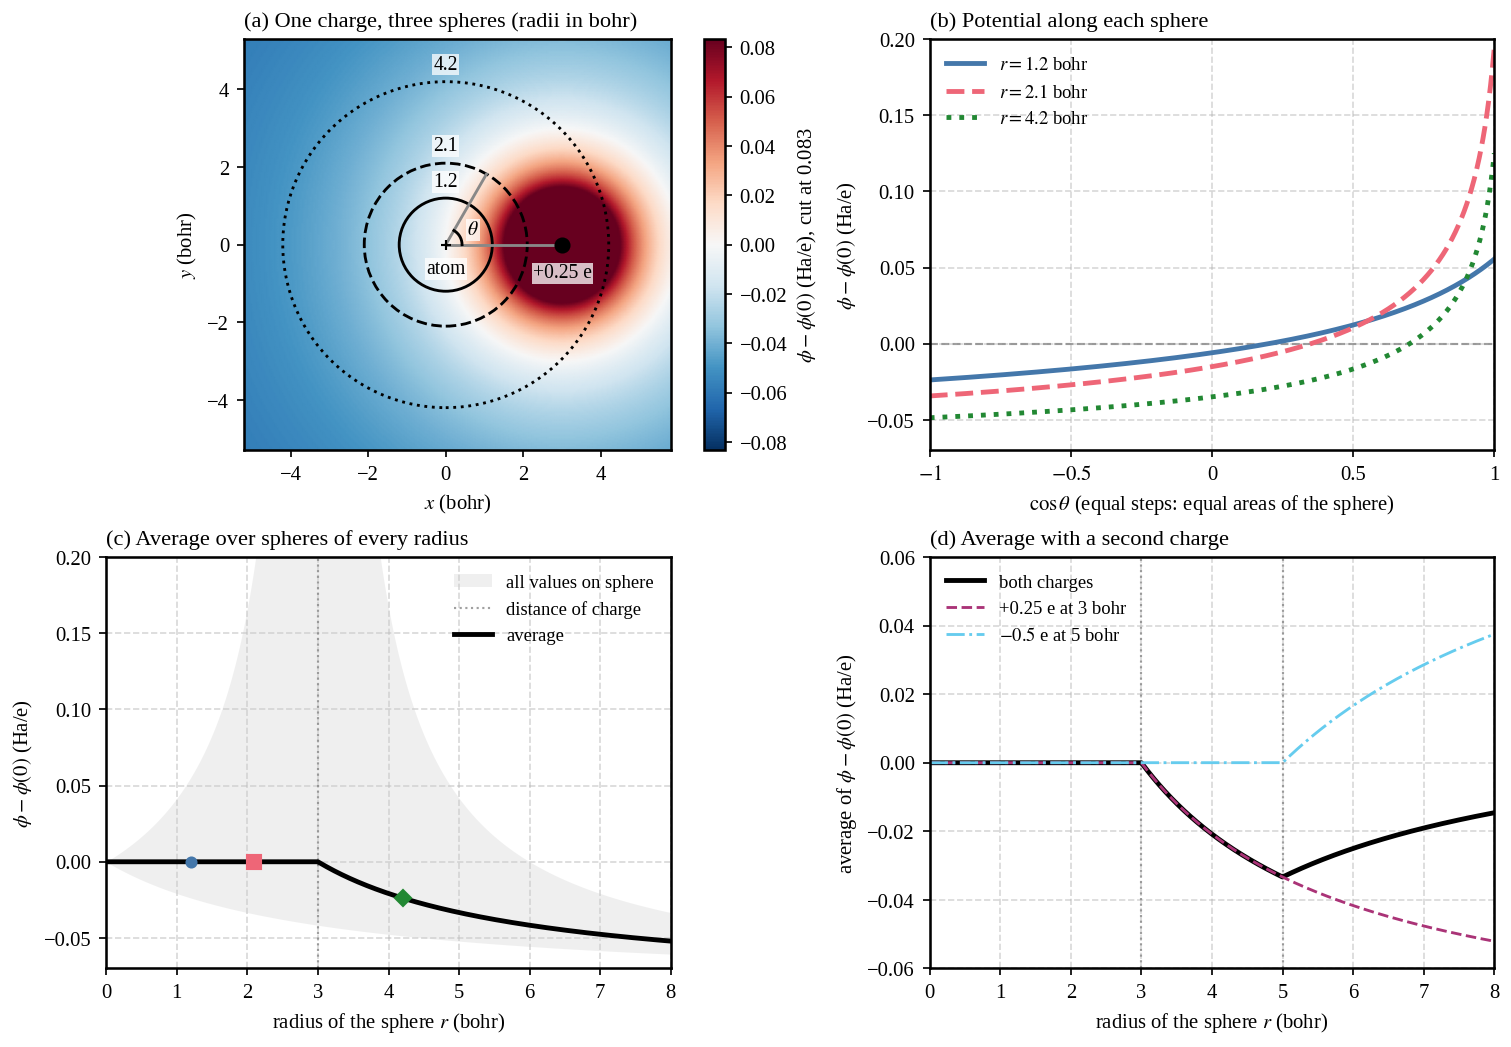

The **mean-value property** of the electrostatic potential states that the average of the potential over a sphere equals its value at the centre, provided that all charges lie outside the sphere. The example is calculated from Coulomb's law for fixed point charges near an atom, whose own charges are left out. In atomic units, a charge $q$ at distance $s$ gives the potential $q/s$.

**One charge (a).** Colours show the potential $\phi$ relative to its value $\phi(0)$ at the atom. The white ring through the atom marks points as far from the charge as the atom is. Each black circle is a sphere in cross-section, part of it inside this ring and part outside.

**Equal areas (b).** Equal steps of $\cos\theta$ cover equal areas of a sphere, so averages can be judged from areas under the curves. The dashed curve is positive only to the right of its zero crossing, on about a third of the sphere. This small, high part exactly balances the wide, shallow remainder. On the dotted curve the negative part wins.

**Every radius (c).** The coloured markers give the averages of the three curves. The grey band of values widens from the start, yet the black line stays level until the sphere reaches the charge. Beyond that, the average is $q/r-\phi(0)$, as if the enclosed charge sat at the centre.

**Several charges (d).** Averages add. The slope of the total is $-q_\text{in}/r^2$, where $q_\text{in}$ is the charge enclosed, so every kink reveals a charge. At the second kink the black curve turns from falling to rising, equally steep on both sides. The enclosed charge must therefore change from $+0.25\,e$ to $-0.25\,e$, which requires a new charge of $-0.5\,e$.

One consequence is that a spherical charge cloud around the atom, if it ends before the first kink, has the same energy in the potential of these outside charges as an equal point charge at its centre.